# A Dirac particle in an accelerated and rotating frame

**Conventions.** Spacetime is flat, with signature $(+,-,-,-)$. Greek indices run from 0 to 3, Latin indices from 1 to 3, and repeated indices are summed. The particle has mass $m>0$ and spin $\tfrac12$, and no electromagnetic field is present. In the Dirac representation, with the Pauli matrices $\boldsymbol\sigma$,

$$\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \boldsymbol\Sigma=\begin{pmatrix}\boldsymbol\sigma&0\\0&\boldsymbol\sigma\end{pmatrix},$$

so that $\alpha_i\alpha_j=\delta_{ij}+i\epsilon_{ijk}\Sigma_k$ and $\{\beta,\alpha_i\}=0$, where braces denote the anticommutator. Further, $\gamma^0=\gamma_0=\beta$ and $\gamma^i=-\gamma_i=\beta\alpha_i$. We write $\mathbf p=-i\hbar\nabla$, $\mathbf L=\mathbf x\times\mathbf p$, $\mathbf S=\hbar\boldsymbol\Sigma/2$ and $\mathbf J=\mathbf L+\mathbf S$. An operator is called even if it commutes with $\beta$ and odd if it anticommutes with $\beta$.

## Problem 1. The observer's coordinates

An observer with world line $z(t)$ and proper time $t$ carries an orthonormal tetrad $e_\nu(t)$, with $\dot z=c\,e_0$ and

$$\dot e_0=\frac{a_i}{c}\,e_i,\qquad \dot e_i=\frac{a_i}{c}\,e_0+\epsilon_{kji}\,\omega_j\,e_k .\tag{1}$$

Here $\mathbf a$ is the proper acceleration. The case $\boldsymbol\omega=0$ is Fermi–Walker transport, so $\boldsymbol\omega$ is the angular velocity of the observer's axes relative to Fermi–Walker axes. The components of both vectors are constant. The event $X=z(t)+x_ie_i(t)$ receives the coordinates $(t,\mathbf x)$. Find the metric and the derivatives $D_\nu$ along the tetrad vectors.

**Solution.** Differentiating $X$ and using (1) gives

$$dX=cV\,dt\;e_0+(d\mathbf x+\boldsymbol\omega\times\mathbf x\,dt)_i\,e_i,\qquad V=1+\frac{\mathbf a\cdot\mathbf x}{c^2}.$$

The tetrad is orthonormal, so

$$ds^2=c^2V^2dt^2-(d\mathbf x+\boldsymbol\omega\times\mathbf x\,dt)^2 .$$

For any function $F$, the differential is $dF=cV\,dt\,D_0F+(d\mathbf x+\boldsymbol\omega\times\mathbf x\,dt)_i\,D_iF$. Comparing the coefficients of $dt$ and $dx_i$ with those of $dF=\partial_tF\,dt+\partial_iF\,dx_i$ yields

$$D_0=\frac{1}{cV}\bigl[\partial_t-(\boldsymbol\omega\times\mathbf x)\cdot\nabla\bigr],\qquad D_i=\partial_i .\tag{2}$$

We use these coordinates in a neighbourhood of the observer in which $V>0$. A surface of constant $t$ is Euclidean, with unit normal $e_0$ and volume element $d^3x$.

## Problem 2. The Hamiltonian

In an inertial frame the spinor obeys $i\hbar\gamma^\mu\partial_\mu\Psi=mc\Psi$. Refer it to the observer's tetrad by $\Psi=\Lambda(t)\psi$, where the spinor Lorentz transformation $\Lambda$ satisfies

$$\Lambda\gamma_\nu\Lambda^{-1}=\gamma_\mu\,(e_\nu)^\mu .$$

Find $K=\Lambda^{-1}\dot\Lambda$, and bring the Dirac equation to the form $i\hbar\,\partial_t\psi=H\psi$.

**Solution.** The time derivative of the defining relation, together with (1), requires

$$[K,\gamma_0]=\frac{a_i}{c}\gamma_i,\qquad [K,\gamma_i]=\frac{a_i}{c}\gamma_0+\epsilon_{kji}\,\omega_j\gamma_k .$$

The matrix $K$ is a combination of the six Lorentz generators $\alpha_j$ and $i\Sigma_j$. Their commutators with the Dirac matrices are

$$[\alpha_j,\gamma_0]=2\gamma_j,\quad [\alpha_j,\gamma_i]=2\delta_{ij}\gamma_0,\quad [\Sigma_j,\gamma_0]=0,\quad [\Sigma_j,\gamma_i]=2i\epsilon_{jik}\gamma_k ,$$

and these fix the coefficients:

$$K=\frac{\mathbf a\cdot\boldsymbol\alpha}{2c}-\frac i2\,\boldsymbol\omega\cdot\boldsymbol\Sigma .$$

Now $\gamma^\mu\partial_\mu=\Lambda\gamma^\nu\Lambda^{-1}D_\nu$, and $\Lambda$ does not depend on $\mathbf x$. With (2) the Dirac equation becomes

$$i\hbar\left[\frac{\beta}{cV}\bigl(\partial_t-(\boldsymbol\omega\times\mathbf x)\cdot\nabla+K\bigr)+\beta\,\boldsymbol\alpha\cdot\nabla\right]\psi=mc\,\psi .$$

Multiply from the left by $cV\beta$ and solve for the time derivative:

$$H=\beta mc^2V+cV\,\boldsymbol\alpha\cdot\mathbf p-\frac{i\hbar}{2c}\,\mathbf a\cdot\boldsymbol\alpha-(\boldsymbol\omega\times\mathbf x)\cdot\mathbf p-\frac\hbar2\,\boldsymbol\omega\cdot\boldsymbol\Sigma .$$

Because $[\mathbf p,V]=-i\hbar\,\mathbf a/c^2$, the second and third terms together equal $\tfrac c2\{V,\boldsymbol\alpha\cdot\mathbf p\}$. The fourth term is $-\boldsymbol\omega\cdot\mathbf L$. The result is the **Hehl–Ni Hamiltonian**

$$\boxed{H=\beta mc^2\left(1+\frac{\mathbf a\cdot\mathbf x}{c^2}\right)+\frac c2\left\{1+\frac{\mathbf a\cdot\mathbf x}{c^2},\,\boldsymbol\alpha\cdot\mathbf p\right\}-\boldsymbol\omega\cdot(\mathbf L+\mathbf S)}\tag{3}$$

The probability density on a surface of constant $t$ is $\psi^\dagger\psi$. Each of the three terms of (3) is Hermitian in the scalar product $\int\psi_1^\dagger\psi_2\,d^3x$, for wave packets that vanish at the boundary of the region used.

## Problem 3. The free Foldy–Wouthuysen transformation

Let $H_0=\beta mc^2+c\,\boldsymbol\alpha\cdot\mathbf p$ and $E=\sqrt{m^2c^4+c^2p^2}$, and define

$$U=f+g\,\beta\,\boldsymbol\alpha\cdot\mathbf p,\qquad f=\sqrt{\frac{E+mc^2}{2E}},\qquad g=\frac{c}{\sqrt{2E(E+mc^2)}} .$$

Show that $U$ is unitary, and transform (a) $H_0$, (b) $\mathbf J$ and (c) $\mathbf x$.

**Solution.** The operator $\beta\,\boldsymbol\alpha\cdot\mathbf p$ is anti-Hermitian and has the square $-p^2$. Hence $U^\dagger=f-g\beta\,\boldsymbol\alpha\cdot\mathbf p$. Since $g^2p^2=(E-mc^2)/2E$, we obtain $UU^\dagger=f^2+g^2p^2=1$.

(a) The operator $\beta\,\boldsymbol\alpha\cdot\mathbf p$ anticommutes with $H_0$, so $H_0U^\dagger=UH_0$. Moreover,

$$U^2=f^2-g^2p^2+2fg\,\beta\,\boldsymbol\alpha\cdot\mathbf p=\frac{mc^2+c\beta\,\boldsymbol\alpha\cdot\mathbf p}{E}=\frac{\beta H_0}{E}.$$

With $H_0^2=E^2$ it follows that $UH_0U^\dagger=U^2H_0=\beta E$.

(b) The operators $\beta$, $p^2$ and $\boldsymbol\alpha\cdot\mathbf p$ are scalars under the rotations that $\mathbf J$ generates. Therefore $U\mathbf JU^\dagger=\mathbf J$.

(c) In the momentum representation $x_j=i\hbar\,\partial/\partial p_j$, so

$$Ux_jU^\dagger=x_j+\xi_j,\qquad \xi_j=i\hbar\,U\frac{\partial U^\dagger}{\partial p_j}.$$

The shift $\boldsymbol\xi$ is a matrix function of $\mathbf p$ that does not contain $\mathbf x$. Split it into an even part $\boldsymbol\xi^{\rm e}$ and an odd part $\boldsymbol\xi^{\rm o}$. The even part collects the terms with no factor $\alpha$ or with two:

$$\xi_j^{\rm e}=i\hbar\left[f\frac{\partial f}{\partial p_j}+g\frac{\partial g}{\partial p_j}\,p^2+g^2(\boldsymbol\alpha\cdot\mathbf p)\,\alpha_j\right].$$

Insert $(\boldsymbol\alpha\cdot\mathbf p)\alpha_j=p_j-i(\mathbf p\times\boldsymbol\Sigma)_j$. The spin-independent terms in the bracket add up to half the derivative of $f^2+g^2p^2=1$ and thus vanish. There remains

$$\boldsymbol\xi^{\rm e}=\frac{\hbar c^2\,\mathbf p\times\boldsymbol\Sigma}{2E(E+mc^2)} .\tag{4}$$

## Problem 4. Reduction to two components

(a) Show that the same $U$ removes all odd terms from (3). (b) Expand the result through second order in $p/mc$.

**Solution.** (a) Since $V$ commutes with $\beta$, the Hamiltonian (3) can be written as

$$H=\tfrac12\{V,H_0\}-\boldsymbol\omega\cdot\mathbf J .$$

Problem 3 supplies the transform of each factor:

$$UHU^\dagger=\frac12\left\{V+\frac{\mathbf a\cdot(\boldsymbol\xi^{\rm e}+\boldsymbol\xi^{\rm o})}{c^2},\,\beta E\right\}-\boldsymbol\omega\cdot\mathbf J .$$

The odd shift anticommutes with $\beta$ and commutes with $E$, so $\{\boldsymbol\xi^{\rm o},\beta E\}=0$. The even shift commutes with both and contributes $\beta E\,\mathbf a\cdot\boldsymbol\xi^{\rm e}/c^2$. Using (4) and $\mathbf a\cdot(\mathbf p\times\boldsymbol\Sigma)=\boldsymbol\Sigma\cdot(\mathbf a\times\mathbf p)$, we find

$$H_{\rm FW}=\frac\beta2\{V,E\}+\beta\,\frac{\hbar\,\boldsymbol\Sigma\cdot(\mathbf a\times\mathbf p)}{2(E+mc^2)}-\boldsymbol\omega\cdot(\mathbf L+\mathbf S).\tag{5}$$

Every term is even, so the upper and lower pairs of components decouple. No expansion in $\mathbf a$, $\boldsymbol\omega$ or $\mathbf p$ has been made.

(b) For $p\ll mc$, put $E=mc^2+p^2/2m$ in the first term and $E=mc^2$ in the second, whose numerator is already linear in $\mathbf p$. The double commutator $[p_j,[p_j,\mathbf a\cdot\mathbf x]]$ vanishes, which gives $\{\mathbf a\cdot\mathbf x,p^2\}=2p_j(\mathbf a\cdot\mathbf x)p_j$. Then

$$\boxed{\begin{aligned}H_{\rm FW}={}&\beta\left[mc^2+\frac{p^2}{2m}+m\,\mathbf a\cdot\mathbf x+\frac{p_j(\mathbf a\cdot\mathbf x)p_j}{2mc^2}\right]\\&-\boldsymbol\omega\cdot(\mathbf L+\mathbf S)+\frac{\hbar}{4mc^2}\,\beta\,\boldsymbol\Sigma\cdot(\mathbf a\times\mathbf p)\end{aligned}}\tag{6}$$

The particle is described by the upper pair, for which $\beta\to1$, $\boldsymbol\Sigma\to\boldsymbol\sigma$ and $\mathbf S\to\hbar\boldsymbol\sigma/2$. Its couplings to the frame are:

| Term | Name |
|---|---|
| $m\,\mathbf a\cdot\mathbf x$ | inertial potential energy |
| $p_j(\mathbf a\cdot\mathbf x)p_j/2mc^2$ | redshift of the kinetic energy |
| $-\boldsymbol\omega\cdot\mathbf L$ | Sagnac term |
| $-\boldsymbol\omega\cdot\mathbf S$ | spin–rotation coupling |
| $\hbar\,\boldsymbol\sigma\cdot(\mathbf a\times\mathbf p)/4mc^2$ | inertial spin–orbit coupling |

## Problem 5. Orbit and spin precession

For the particle, find (a) the classical equation of motion, leaving out the spin and the terms of order $1/c^2$, and (b) the equation of motion of the spin.

**Solution.** (a) Apart from the rest energy, the classical Hamiltonian is $p^2/2m+m\,\mathbf a\cdot\mathbf x-\boldsymbol\omega\cdot(\mathbf x\times\mathbf p)$. Hamilton's equations read

$$\dot{\mathbf x}=\frac{\mathbf p}{m}-\boldsymbol\omega\times\mathbf x,\qquad \dot{\mathbf p}=-m\mathbf a-\boldsymbol\omega\times\mathbf p .$$

Eliminating $\mathbf p$ gives

$$\ddot{\mathbf x}=-\mathbf a-2\,\boldsymbol\omega\times\dot{\mathbf x}-\boldsymbol\omega\times(\boldsymbol\omega\times\mathbf x).$$

The particle falls with acceleration $-\mathbf a$, and the Sagnac term produces both the Coriolis and the centrifugal acceleration.

(b) The spin-dependent part of the upper block of (5) is $\boldsymbol\Omega\cdot\mathbf S$, with $\boldsymbol\Omega=-\boldsymbol\omega+\mathbf a\times\mathbf p/(E+mc^2)$. The Heisenberg equation and $[S_i,S_j]=i\hbar\epsilon_{ijk}S_k$ give

$$\dot{\mathbf S}=\frac i\hbar[\boldsymbol\Omega\cdot\mathbf S,\mathbf S]=\boldsymbol\Omega\times\mathbf S .$$

For $p\ll mc$, in agreement with (6),

$$\boldsymbol\Omega=-\boldsymbol\omega+\frac{\mathbf a\times\mathbf p}{2mc^2}.\tag{7}$$

For a narrow wave packet, $\mathbf p$ is replaced by its value on the classical orbit. Where $\mathbf a\times\mathbf p=0$, the spin turns at $-\boldsymbol\omega$ relative to the observer's axes, which means that it is fixed relative to Fermi–Walker axes.

## Problem 6. Phases in a two-path interferometer

A beam of speed $v\ll c$ is split at the origin and recombined at $\mathbf b_1+\mathbf b_2$, where $|\mathbf b_1|=|\mathbf b_2|=\ell$. Arm I runs first along $\mathbf b_1$ and then along $\mathbf b_2$; arm II takes the two steps in the opposite order. The splitters and mirrors are ideal and thin, are at rest in the frame, and add phases that do not depend on $\mathbf a$ or $\boldsymbol\omega$.

Work in the eikonal approximation, to first order in $\mathbf a$ and $\boldsymbol\omega$, and keep each coupling at its lowest order in $v/c$. Find the phase of arm I minus that of arm II due to (a) the acceleration, (b) the Sagnac term and (c) the spin terms.

**Solution.** At fixed energy, a perturbation $\delta H$ changes the momentum along the path by $\delta p=-\delta H/v$. An arm therefore gains the phase

$$\frac1\hbar\int\delta p\,ds=-\frac1\hbar\int\delta H\,dt ,$$

taken along the unperturbed path, on which $\mathbf p=m\mathbf v$. Each side takes the time $\ell/v$, and each arm the time $\tau=2\ell/v$. The redshift of the kinetic energy equals $v^2/2c^2$ times the potential $m\,\mathbf a\cdot\mathbf x$, so it lies beyond the order kept.

(a) The integral $\int\mathbf x\,dt$ is $(\ell/2v)(3\mathbf b_1+\mathbf b_2)$ on arm I and $(\ell/2v)(\mathbf b_1+3\mathbf b_2)$ on arm II. Hence

$$\Phi_a=\frac{m\ell}{\hbar v}\,\mathbf a\cdot(\mathbf b_2-\mathbf b_1).\tag{8}$$

(b) Here $\mathbf L\,dt=m\,\mathbf x\times d\mathbf x$. The integral $\int\mathbf x\times d\mathbf x$ is $\mathbf b_1\times\mathbf b_2$ on arm I and its negative on arm II. With the area vector $\mathbf A=\mathbf b_1\times\mathbf b_2$, the Sagnac phase is

$$\Phi_\omega=\frac{2m}{\hbar}\,\boldsymbol\omega\cdot\mathbf A .\tag{9}$$

(c) To first order the spinor is multiplied by $1-\tfrac i2\boldsymbol\sigma\cdot\boldsymbol\Theta$, where by (7)

$$\boldsymbol\Theta=\int\boldsymbol\Omega\,dt=-\boldsymbol\omega\,\tau+\frac{\mathbf a\times(\mathbf b_1+\mathbf b_2)}{2c^2}.$$

The arms have the same duration and the same end points. They therefore have the same $\boldsymbol\Theta$, and this common rotation gives no phase difference.

To obtain one, polarize the beam along a unit vector $\mathbf n$, reverse the spin at the start of arm II, and restore it at the end. The flippers are taken to conserve the energy and to add no phase of their own. Arm I then gains $-\mathbf n\cdot\boldsymbol\Theta/2$ and arm II gains $+\mathbf n\cdot\boldsymbol\Theta/2$. The difference $-\mathbf n\cdot\boldsymbol\Theta$ is the sum of a spin–rotation phase and a spin–orbit phase:

$$\Phi_{\rm sr}=\tau\,\mathbf n\cdot\boldsymbol\omega,\qquad \Phi_{\rm so}=-\frac{\mathbf n\cdot[\mathbf a\times(\mathbf b_1+\mathbf b_2)]}{2c^2}.\tag{10}$$

## Problem 7. A silicon neutron interferometer on the rotating Earth

By the equivalence principle, and with spacetime curvature left out, model a laboratory on the Earth as the frame of Problem 1. Let its axes point east, north and up. The given proper acceleration of the origin is $a=$ 9.8 m/s², directed upward; as an accelerometer reading, it includes the centripetal acceleration of the site. The given rotation rate is $\omega=$ 7.29 × 10⁻⁵ rad/s, and the latitude is $\varphi=$ 40°.

The model interferometer consists of three thin, parallel blades of one silicon crystal, with an assumed separation $D=$ 3 cm. The reflecting lattice planes are perpendicular to the blades and have an assumed spacing $d=$ 0.2 nm. The results below belong to this model. Neutrons of wavelength $\lambda=$ 0.18 nm enter horizontally, heading east, at the Bragg angle $\theta$. The plane of the two arms is tilted about the incident beam by an angle $\chi$: at $\chi=0$ it is horizontal with arm II to the north, and positive $\chi$ raises arm II.

(a) Find the geometry and check the small parameters.

(b) Find $\Phi_a$ and $\Phi_\omega$ as functions of $\chi$, and the tilt nearest to the horizontal at which they cancel.

(c) Find the spin phases for the arrangement with flippers and $\mathbf n$ along $\boldsymbol\omega$.

(d) With the plane vertical, find the uniform temperature change of the crystal that shifts $\Phi_a+\Phi_\omega$ by as much as $\Phi_{\rm sr}$. Keep $\lambda$ fixed, with the beam horizontal and the Bragg condition maintained. The linear expansion coefficient of silicon at 293 K is $\kappa=$ 2.6 ppm/K (compiled value, Kaye and Laby Online, NPL).

**Solution.** (a) Bragg's law, $\lambda=2d\sin\theta$, gives $\theta=$ 26.7°. The beams run at $\pm\theta$ to the normal of the blades, so the arms form a rhombus with

$$\ell=\frac{D}{\cos\theta},\qquad A=\ell^2\sin2\theta=2D^2\tan\theta .$$

This gives $\ell=$ 3.36 cm and $A=$ 9.07 cm². With the neutron mass for $m$, the speed is $v=2\pi\hbar/m\lambda=$ 2198 m/s, and the transit time is $\tau=$ 3.06 × 10⁻⁵ s.

The expansion parameters are $a\ell/v^2=$ 6.8 × 10⁻⁸, $\omega\ell/v=$ 1.1 × 10⁻⁹ and $v^2/2c^2=$ 2.7 × 10⁻¹¹, and the eikonal parameter is $\lambda/\ell=$ 5.4 × 10⁻⁹. All four are much smaller than 1, as Problem 6 requires.

(b) In the laboratory axes,

$$\mathbf a=a\,(0,0,1),\qquad \boldsymbol\omega=\omega\,(0,\cos\varphi,\sin\varphi),$$

$$\mathbf b_1=\ell\,(1,0,0),\qquad \mathbf b_2=\ell\,(\cos2\theta,\ \sin2\theta\cos\chi,\ \sin2\theta\sin\chi).$$

The area vector is $\mathbf A=A\,(0,-\sin\chi,\cos\chi)$. Equations (8) and (9) become

$$\boxed{\Phi_a=\Phi_0\sin\chi,\quad \Phi_0=\frac{maA}{\hbar v};\qquad \Phi_\omega=\Phi_1\sin(\varphi-\chi),\quad \Phi_1=\frac{2m\omega A}{\hbar}}$$

The amplitudes are $\Phi_0=$ 64.2 rad and $\Phi_1=$ 2.10 rad. Their ratio, $a/2\omega v=$ 30.6, does not depend on the area.

| $\chi$ | $\Phi_a$ (rad) | $\Phi_\omega$ (rad) | Sum (rad) |
|---|---|---|---|
| −30° | -32.12 | 1.97 | -30.14 |
| 0° | 0 | 1.35 | 1.35 |
| 30° | 32.12 | 0.36 | 32.48 |
| 90° | 64.24 | -1.61 | 62.63 |

The sum is $(\Phi_0-\Phi_1\cos\varphi)\sin\chi+\Phi_1\sin\varphi\cos\chi$. It vanishes at

$$\tan\chi_0=-\frac{\Phi_1\sin\varphi}{\Phi_0-\Phi_1\cos\varphi},$$

so the rotation of the Earth moves the zero of the phase from the horizontal to $\chi_0=$ −1.23°.

The phase difference between the arms is plotted against the tilt near the horizontal, together with its parts $\Phi_a$ and $\Phi_\omega$, for $\lambda=$ 0.18 nm, $A=$ 9.07 cm² and $\varphi=$ 40°. In this range the acceleration phase rises almost linearly through the origin, while the Sagnac phase stays close to its horizontal value of 1.35 rad. The sum therefore runs nearly parallel to $\Phi_a$ and crosses zero at the negative tilt $\chi_0$, where arm II lies slightly below arm I.

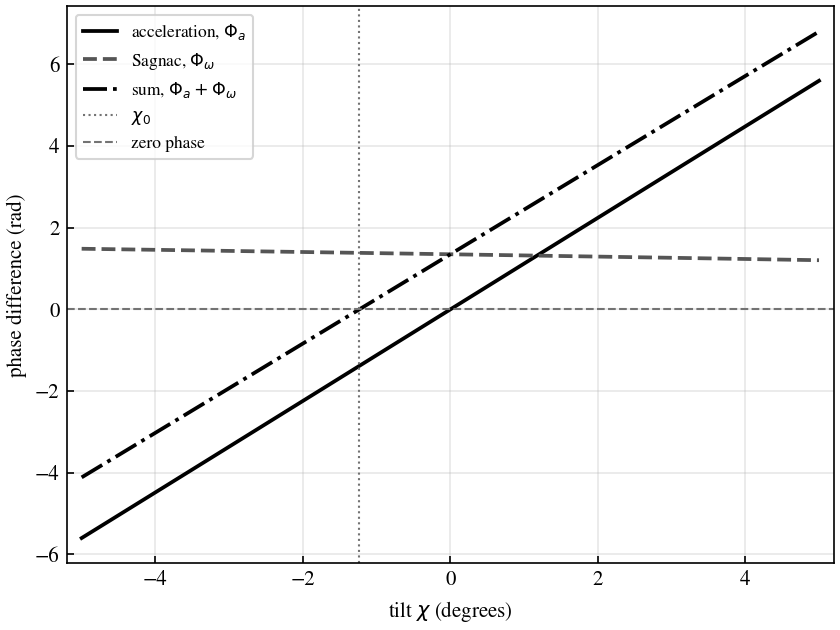

(c) For $\mathbf n=\boldsymbol\omega/\omega$, the vector $\mathbf n\times\mathbf a$ points east and has the length $a\cos\varphi$. The eastward component of $\mathbf b_1+\mathbf b_2$ is $2\ell\cos^2\theta$. Equation (10) then gives

$$\Phi_{\rm sr}=\omega\tau,\qquad \Phi_{\rm so}=-\frac{a\ell\cos^2\theta\cos\varphi}{c^2}.$$

Neither phase depends on the tilt. Their values are $\Phi_{\rm sr}=$ 2.23 × 10⁻⁹ rad and $\Phi_{\rm so}=$ −2.24 × 10⁻¹⁸ rad. The four couplings thus rank as $\Phi_0>\Phi_1\gg\Phi_{\rm sr}\gg|\Phi_{\rm so}|$.

(d) A temperature change $dT$ multiplies both $D$ and $d$ by $1+\kappa\,dT$. At fixed $\lambda$, Bragg's law requires $d\theta=-\kappa\tan\theta\,dT$. From $A=2D^2\tan\theta$,

$$\frac{d\ln A}{dT}=\kappa\left(2-\frac1{\cos^2\theta}\right)=\kappa\,(1-\tan^2\theta).$$

At fixed $v$ and $\chi$, both $\Phi_a$ and $\Phi_\omega$ are proportional to $A$. For the vertical plane, $\chi=\pi/2$,

$$\frac{d(\Phi_a+\Phi_\omega)}{dT}=\kappa\,(1-\tan^2\theta)\,(\Phi_0-\Phi_1\cos\varphi),$$

which is 1.2 × 10⁻⁴ rad/K. In the model interferometer, a uniform warming by 1.8 × 10⁻⁵ K therefore shifts the sum of the acceleration and Sagnac phases by as much as the whole spin–rotation phase.